## The partition function of a box: theta function and image expansion

### Premises and notation

A nonrelativistic particle of mass $m$ moves on the interval $0\le q\le L$. The potential is zero inside, which fixes the zero of energy, and the walls are infinitely high, so the wave function vanishes at both ends. No internal states are counted. The particle is in canonical equilibrium at a temperature $T>0$, and $\beta=1/kT$, where $k$ is the Boltzmann constant.

The solutions of $-(\hbar^2/2m)\psi''=E\psi$ that vanish at $q=0$ and $q=L$ are sine waves with a whole number of half wavelengths in the box. After normalisation,

$$
\psi_n(q)=\sqrt{\frac{2}{L}}\,\sin\frac{n\pi q}{L},\qquad E_n=n^2E_1,\qquad E_1=\frac{h^2}{8mL^2},\qquad n=1,2,\dots \tag{1}
$$

We define the thermal wavelength $\lambda$ and two dimensionless variables,

$$
\lambda=\frac{h}{\sqrt{2\pi mkT}},\qquad u=\frac{L}{\lambda},\qquad x=\beta E_1=\frac{\pi}{4u^2}. \tag{2}
$$

The last equality follows from $\beta h^2/m=2\pi\lambda^2$. Thus $kT/E_1=4u^2/\pi$, and $u$ grows as $T^{1/2}$. The partition function is the spectral sum

$$
Z=\sum_{n=1}^{\infty}e^{-\beta E_n}=\sum_{n=1}^{\infty}e^{-xn^2}. \tag{3}
$$

For the Jacobi theta function we use the convention $\vartheta(t)=\sum_{n=-\infty}^{\infty}e^{-\pi tn^2}$ with $t>0$. This sum contains each term of (3) twice, together with the term $n=0$, which belongs to no state. Hence

$$
Z=\frac12\left[\vartheta\!\left(\frac{1}{4u^2}\right)-1\right]. \tag{4}
$$

The series (3) and each of its term-by-term derivatives converge uniformly for $x\ge x_0$, whatever $x_0>0$ is chosen. Therefore $Z$ is a smooth function of $T$ and may be differentiated under the sum.

### A periodic sum of Gaussians

For a free particle on the whole line, the matrix element of $e^{-\beta H}$ between two points a distance $s$ apart is an integral over plane waves of wave number $\kappa$. Their Boltzmann factor is $e^{-\beta\hbar^2\kappa^2/2m}=e^{-\kappa^2\lambda^2/4\pi}$. The Gaussian integral $\int_{-\infty}^{\infty} e^{-by^2+icy}\,dy=\sqrt{\pi/b}\;e^{-c^2/4b}$, valid for $b>0$ and real $c$, gives the free kernel

$$
K_0(s)=\int_{-\infty}^{\infty}\frac{d\kappa}{2\pi}\,e^{i\kappa s}\,e^{-\kappa^2\lambda^2/4\pi}=\frac{1}{\lambda}\,e^{-\pi s^2/\lambda^2}. \tag{5}
$$

The same integral gives the inverse relation

$$
\int_{-\infty}^{\infty}K_0(s)\,e^{-i\kappa s}\,ds=e^{-\kappa^2\lambda^2/4\pi}, \tag{6}
$$

and the case $\kappa=0$ shows that $K_0$ has unit area.

Now place a copy of $K_0$ at every multiple of $2L$:

$$
G(s)=\sum_{j=-\infty}^{\infty}K_0(s+2jL). \tag{7}
$$

This function is even and has period $2L$. The series and its derivatives converge uniformly on bounded intervals, so $G$ is smooth and equals its Fourier series at every point. The coefficient of $e^{i\pi ns/L}$ is

$$
c_n=\frac{1}{2L}\int_0^{2L}G(s)\,e^{-i\pi ns/L}\,ds=\frac{1}{2L}\sum_{j=-\infty}^{\infty}\int_{2jL}^{2(j+1)L}K_0(s)\,e^{-i\pi ns/L}\,ds .
$$

Uniform convergence allows the exchange of sum and integral, and the shift of $s$ by $2jL$ leaves the exponential unchanged. The intervals of integration join to cover the whole line. Equation (6) with $\kappa=\pi n/L$ then gives $c_n=e^{-\pi n^2\lambda^2/4L^2}/2L=e^{-xn^2}/2L$. Combining the terms $n$ and $-n$, we obtain

$$
G(s)=\frac{1}{2L}\left[1+2\sum_{n=1}^{\infty}e^{-xn^2}\cos\frac{n\pi s}{L}\right]. \tag{8}
$$

### The transformed partition function

At $s=0$ the bracket in (8) is $\vartheta(1/4u^2)$, while (7) gives $G(0)=\lambda^{-1}\sum_j e^{-4\pi j^2u^2}=\vartheta(4u^2)/\lambda$. Equating the two expressions for $G(0)$ yields

$$
\vartheta\!\left(\frac{1}{4u^2}\right)=2u\,\vartheta(4u^2),
$$

which is Jacobi's transformation $\vartheta(t)=t^{-1/2}\vartheta(1/t)$ at $t=1/4u^2$. We insert it in (4), separate the term $j=0$ and combine $j$ with $-j$:

$$
\boxed{\,Z=\frac{L}{\lambda}-\frac12+\frac{2L}{\lambda}\sum_{j=1}^{\infty}\exp\!\left(-\frac{4\pi j^2L^2}{\lambda^2}\right)\,} \tag{9}
$$

No term has been dropped, so (9) holds for every $L>0$ and $T>0$ under the stated premises. Its first term is the classical phase-space integral, since $h^{-1}\int_0^L dq\int_{-\infty}^{\infty} dp\;e^{-\beta p^2/2m}=L\sqrt{2\pi mkT}/h=L/\lambda$.

### The terms as images

The thermal kernel of the box is $K(q,q')=\sum_n\psi_n(q)\psi_n(q')e^{-\beta E_n}$, and its trace $\int_0^LK(q,q)\,dq$ is $Z$. The product of two eigenfunctions (1) is

$$
\psi_n(q)\psi_n(q')=\frac1L\left[\cos\frac{n\pi(q-q')}{L}-\cos\frac{n\pi(q+q')}{L}\right].
$$

Comparison with (8) shows that $K(q,q')=G(q-q')-G(q+q')$, because the constant terms cancel in the difference. With (7) this becomes

$$
K(q,q')=\sum_{j=-\infty}^{\infty}\Big[K_0(q-q'+2jL)-K_0(q+q'+2jL)\Big]. \tag{10}
$$

The wall at $0$ reflects a point $q'$ into $-q'$, and the wall at $L$ reflects it into $2L-q'$. An even number of reflections therefore produces the points $q'-2jL$, and an odd number produces the points $-q'-2jL$. Equation (10) is the sum of free kernels centred on all these images, with a factor $-1$ for each reflection. It vanishes at $q=0$ because $G$ is even, and at $q=L$ because evenness and periodicity give $G(L-q')=G(L+q')$.

In the trace, the terms of (10) fall into three groups.

**The direct term.** The even term with $j=0$ is $K_0(0)=1/\lambda$ at every point of the box. It integrates to $L/\lambda$.

**The odd images.** With $s=2q$, their total contribution is

$$
-\int_0^LG(2q)\,dq=-\frac12\int_0^{2L}G(s)\,ds=-\frac12\int_{-\infty}^{\infty}K_0(s)\,ds=-\frac12 . \tag{11}
$$

To divide this constant between the walls, let $L\to\infty$ at fixed $q$. The diagonal of (10) becomes $\lambda^{-1}(1-e^{-4\pi q^2/\lambda^2})$, which describes a depleted layer next to the remaining wall. The missing weight is $\int_0^\infty K_0(2q)\,dq=1/4$. Each wall thus removes $1/4$ from $Z$, and $L/\lambda-1/2$ equals the classical partition function of a box shortened by $\lambda/4$ at each end.

**The even images with $j\ne0$.** These lie at a distance $2|j|L$ from the source, independent of its position, and each contributes $(L/\lambda)\,e^{-4\pi j^2L^2/\lambda^2}$. The distance $2|j|L$ is the length of a closed path that makes $|j|$ round trips between the walls. A particle covering it at constant speed in the imaginary-time interval $\hbar\beta$ has the Euclidean action $W_j=\int\tfrac12m\dot q^2\,d\tau$, with

$$
\frac{W_j}{\hbar}=\frac{m(2jL)^2}{2\hbar^2\beta}=\frac{4\pi j^2L^2}{\lambda^2}. \tag{12}
$$

The series in (9) is therefore a sum of weights $e^{-W_j/\hbar}$ over periodic paths. Its factor 2 counts the two directions of travel.

### The remainder is non-perturbative

Write (9) as

$$
Z=Z_0+R,\qquad Z_0=u-\frac12,\qquad R=2u\sum_{j=1}^{\infty}e^{-aj^2},\qquad a=4\pi u^2 .
$$

All terms of $R$ are positive. For integers $j\ge1$ we have $j^2-1\ge3(j-1)$, so a geometric series bounds the sum from above:

$$
2u\,e^{-a}<R<\frac{2u\,e^{-a}}{1-e^{-3a}}. \tag{13}
$$

It follows that $u^NR\to0$ as $u\to\infty$ for every power $N$. At fixed $m$, $L$ and $T$, the variable $1/u=\lambda/L$ is proportional to $h$. The asymptotic expansion of $Z$ in powers of $h$ therefore ends with the constant $-1/2$, and every later coefficient is zero, although $R$ itself is positive. In this sense the corrections beyond $-1/2$ are non-perturbative: they have the form $h^{-1}\exp(-\text{const}/h^2)$, and no order of the power series contains them.

The exponents of the spectral series (3) and the image series (9) obey $xa=\pi^2$, with $x=a=\pi$ at $u=1/2$. For $u\le1/2$ the terms of (3) fall at least as fast as $e^{-\pi n^2}$, and for $u\ge1/2$ those of (9) fall at least as fast as $e^{-\pi j^2}$. One of the two series thus converges at least this rapidly at any temperature.

### Energy and heat capacity

At fixed $L$, define the operator $D=T\,\partial/\partial T=(u/2)\,\partial/\partial u$. The mean energy is $U=kT\,D\ln Z$, and the heat capacity $C=\partial U/\partial T$ is

$$
\frac Ck=(D+D^2)\ln Z=\frac{(D+D^2)Z}{Z}-\left(\frac{DZ}{Z}\right)^2. \tag{14}
$$

In terms of $x$ we have $D=-x\,\partial/\partial x$, so that $D+D^2=x^2\,\partial^2/\partial x^2$. The spectral sum then gives

$$
\frac Ck=x^2\left(\langle n^4\rangle-\langle n^2\rangle^2\right), \tag{15}
$$

where the averages are taken with the probabilities $e^{-xn^2}/Z$. As a variance, $C$ is positive. At low temperature $\ln Z=-x+\ln(1+e^{-3x}+e^{-8x}+\cdots)$, and two differentiations give $C/k=9x^2e^{-3x}\,[1+O(e^{-3x})]$. Hence $C\to0$ as $T\to0$.

For $u>1/2$, let $U_0$ and $C_0$ be the energy and heat capacity obtained from $Z_0$ alone. Since $D\ln Z_0=u/(2u-1)$,

$$
U_0=kT\,\frac{u}{2u-1}=\frac{kT}{2}+\frac{kT}{2(2u-1)}. \tag{16}
$$

A second application of $D$ gives $D^2\ln Z_0=-u/[2(2u-1)^2]$. Adding the two derivatives, we find

$$
\frac{C_0}{k}=\frac{u(4u-3)}{2(2u-1)^2}=\frac12+\frac{u-1}{2(2u-1)^2}. \tag{17}
$$

The excess over $1/2$ changes sign at $u=1$ and is positive for all larger $u$. Its derivative with respect to $u$ is $(3-2u)/[2(2u-1)^3]$, which is positive below $u=3/2$ and negative above it. So $C_0$ has a single maximum,

$$
C_0=\frac{9}{16}\,k\qquad\text{at}\qquad \frac L\lambda=\frac32,\quad\text{that is,}\quad kT=\frac{9}{\pi}E_1 . \tag{18}
$$

For large $u$, expansion of (17) gives

$$
\frac{C_0}{k}=\frac12+\frac{1}{8u}-\frac{1}{32u^3}+O(u^{-4}). \tag{19}
$$

The heat capacity has power corrections, although the expansion of $Z$ terminates, because $\ln Z_0=\ln u+\ln(1-1/2u)$ has an infinite series in $1/u$. The sign of the first correction can be read from (16). At large $u$ the energy exceeds $kT/2$ by $kT/4u=\tfrac12\sqrt{E_1kT/\pi}$ to leading order. This excess increases with temperature, and its derivative is the term $k/8u$ of (19).

### Proof that the overshoot survives the images

To carry these results over from $C_0$ to $C$, we bound the effect of $R$ for $u\ge1$. Define

$$
S_p=\sum_{j=1}^{\infty}(aj^2)^p\,e^{-aj^2},\qquad p=0,1,2 .
$$

From $Du=u/2$ and $Da=a$ follow $DS_0=-S_1$ and $DS_1=S_1-S_2$. Applying these rules to $Z=u(1+2S_0)-1/2$ gives

$$
\begin{aligned}
z&\equiv Z/u=z_0+2S_0,\qquad z_0=1-\frac{1}{2u},\\
P&\equiv DZ/u=\tfrac12+S_0-2S_1,\\
Q&\equiv (D+D^2)Z/u=\tfrac34+\tfrac32S_0-6S_1+2S_2 .
\end{aligned}
$$

Equation (14) and its counterpart for $Z_0$ now read

$$
\frac Ck=\frac Qz-\frac{P^2}{z^2},\qquad \frac{C_0}{k}=\frac{3}{4z_0}-\frac{1}{4z_0^2}. \tag{20}
$$

For $u\ge1$ we have $z>z_0\ge1/2$ and $a\ge4\pi>12$, so that $S_2>12S_1$ and $S_1>12S_0$. The ratio of successive terms in $S_2$ is at most $16e^{-3a}<1/2$, whence $S_2<2a^2e^{-a}$. Since $a^2e^{-a}$ decreases for $a>2$, it follows that $S_1<(4\pi)^2e^{-4\pi}/6<1/4$, and therefore $P>0$.

Subtracting the two expressions in (20) gives

$$
\frac{C-C_0}{k}=d_1+d_2\left(\frac{1}{2z_0}+\frac Pz\right),
$$

where

$$
\begin{aligned}
d_1&=\frac Qz-\frac{3}{4z_0}=\frac1z\left(2S_2-6S_1+\frac32S_0-\frac{3S_0}{2z_0}\right),\\
d_2&=\frac{1}{2z_0}-\frac Pz=\frac1z\left(2S_1-S_0+\frac{S_0}{z_0}\right).
\end{aligned}
$$

The inequalities between the $S_p$ make both $d_1$ and $d_2$ positive. With $1/z<1/z_0\le2$ they also obey $d_1<4S_2-12S_1+3S_0$ and $d_2<4S_1+2S_0$. The factor multiplying $d_2$ lies between 0 and 2, because $0<P/z<1/(2z_0)\le1$. The whole difference is therefore positive and less than $4S_2-4S_1+7S_0$, which is itself less than $4S_2$. We conclude that

$$
0<\frac{C-C_0}{k}<8a^2e^{-a}\qquad\text{for }u\ge1 . \tag{21}
$$

Three consequences follow. First, $C>C_0\ge k/2$ for all $u\ge1$, that is, for all $kT\ge4E_1/\pi$. Second, the bound in (21) vanishes faster than any power of $1/u$, so (19) is also the asymptotic expansion of $C/k$: the heat capacity tends to $k/2$ from above, with an excess that falls as $T^{-1/2}$. Third, at $u=3/2$ the value of $C/k$ exceeds $9/16$ by less than 3.4 × 10⁻⁹. Since $C$ is continuous and starts from zero, it rises through $k/2$, reaches a maximum above $9k/16$, and returns towards $k/2$ without crossing it at any $u\ge1$.

Solving $C=k/2$ numerically with the spectral formula (15) gives a crossing at $u=$ 0.9956. Maximising (15) over $1\le u\le2$ gives $C/k=$ 0.5625 at $u=$ 1.500, in agreement with (18).

The ratio $u=L/\lambda$ alone determines $C/k$, so the plot against $u$ of the full result (15), the two-term formula (17) and the first two terms of (19) holds for any mass and box length. Below $u=1$ the curve $C_0$ falls away from $C$ and reaches zero at $u=3/4$, while $C$ stays positive. Above $u=1$ the two can hardly be told apart: they overshoot the classical value $k/2$, peak near $u=3/2$ and then approach the slow decay $1/2+1/(8u)$ from below.

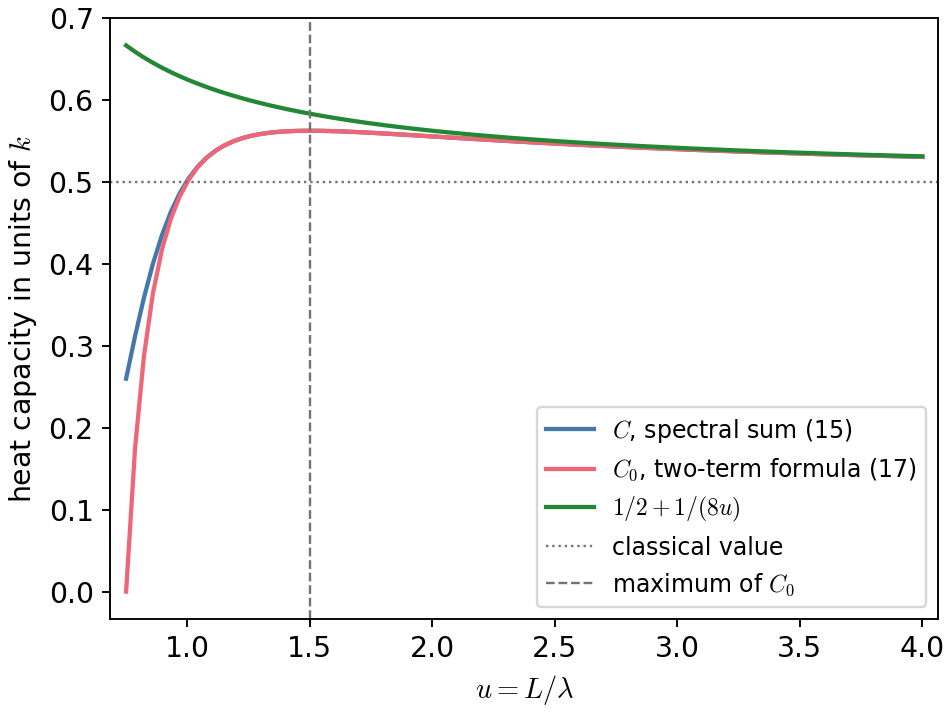

### The cubic box

In a cube of edge $L$ the Schrödinger equation separates, and the levels are $E_1(n_1^2+n_2^2+n_3^2)$ with three independent positive integers. The partition function factorises, so that $Z_{\rm cube}=Z^3$ and $C_{\rm cube}=3C$. Expanding $(u-1/2)^3$ gives

$$
Z_{\rm cube}=\frac{V}{\lambda^3}-\frac{A}{4\lambda^2}+\frac{\ell}{16\lambda}-\frac18+R\,(Z^2+ZZ_0+Z_0^2), \tag{22}
$$

where $V=L^3$ is the volume, $A=6L^2$ the wall area and $\ell=12L$ the total length of the edges. For $u>1/2$ the last term lies between $0$ and $3Z^2R$, so by (13) it too is non-perturbative. The heat capacity of the cube exceeds $3k/2$ for all $u\ge1$, and $3C_0$ peaks at $27k/16$ when $L/\lambda=3/2$.

### Numerical illustration: methane in a cubic zeolite cage

Consider one molecule of the process gas CH₄, of mass 16.04 amu, in a cubic zeolite cage that serves as a model of a closed pore in a dielectric film. We assume that the centre of mass moves freely in a hard-walled cube of edge $L=$ 0.4 nm. This assumed length is the range open to the centre of mass, with the size of the molecule already subtracted. Rotation and vibration are assumed to be independent of the translation, so they multiply the partition function by a separate factor, which we omit. The numbers below describe the translational motion of this model.

Equation (1) gives $E_1=$ 0.0804 meV, or $E_1/k=$ 0.933 K. The condition $L=\lambda$ is met at 1.19 K, and the maximum (18) lies at 2.67 K. In the table, $Z$ and $C$ come from the spectral formulas (3) and (15), and $C_0$ comes from (17). The fifth column gives the common logarithm of the first term of $R$.

| $T$ (K) | $u=L/\lambda$ | $Z$ | $Z_0=u-1/2$ | $\log_{10}(2ue^{-a})$ | $3C/k$ | $3C_0/k$ |
|---|---|---|---|---|---|---|
| 0.5 | 0.6489 | 0.1554 | 0.1489 | -2.2 | 0.346 | -4.443 |
| 1 | 0.9176 | 0.4177 | 0.4176 | -4.3 | 1.358 | 1.323 |
| 3 | 1.5894 | 1.0894 | 1.0894 | -13.3 | 1.686 | 1.686 |
| 30 | 5.0260 | 4.5260 | 4.5260 | -136.9 | 1.574 | 1.574 |
| 300 | 15.8936 | 15.3936 | 15.3936 | -1377.1 | 1.524 | 1.524 |

At 0.5 K the remainder $R$ supplies 4.2 % of $Z$. Omitting it makes the heat capacity negative, so the periodic paths are needed there to restore the positive variance (15). In the last three rows $u>1$, the two-term formulas reproduce the spectral sums to the printed digits, and the heat capacity lies above $3k/2$ and falls towards it.

At 300 K the thermal wavelength is 0.0252 nm. The volume, wall and edge terms of (22) are 4014.8, -378.9 and 11.9. Together with the constant $-1/8$ they give $Z_{\rm cube}=$ 3647.7, which is 9.1 % below the classical value $V/\lambda^3$. The walls thereby raise the Helmholtz energy $-kT\ln Z_{\rm cube}$ above its classical value by $-3kT\ln(1-\lambda/2L)=$ 2.48 meV, and the translational heat capacity of the model exceeds $3k/2$ by 1.6 %.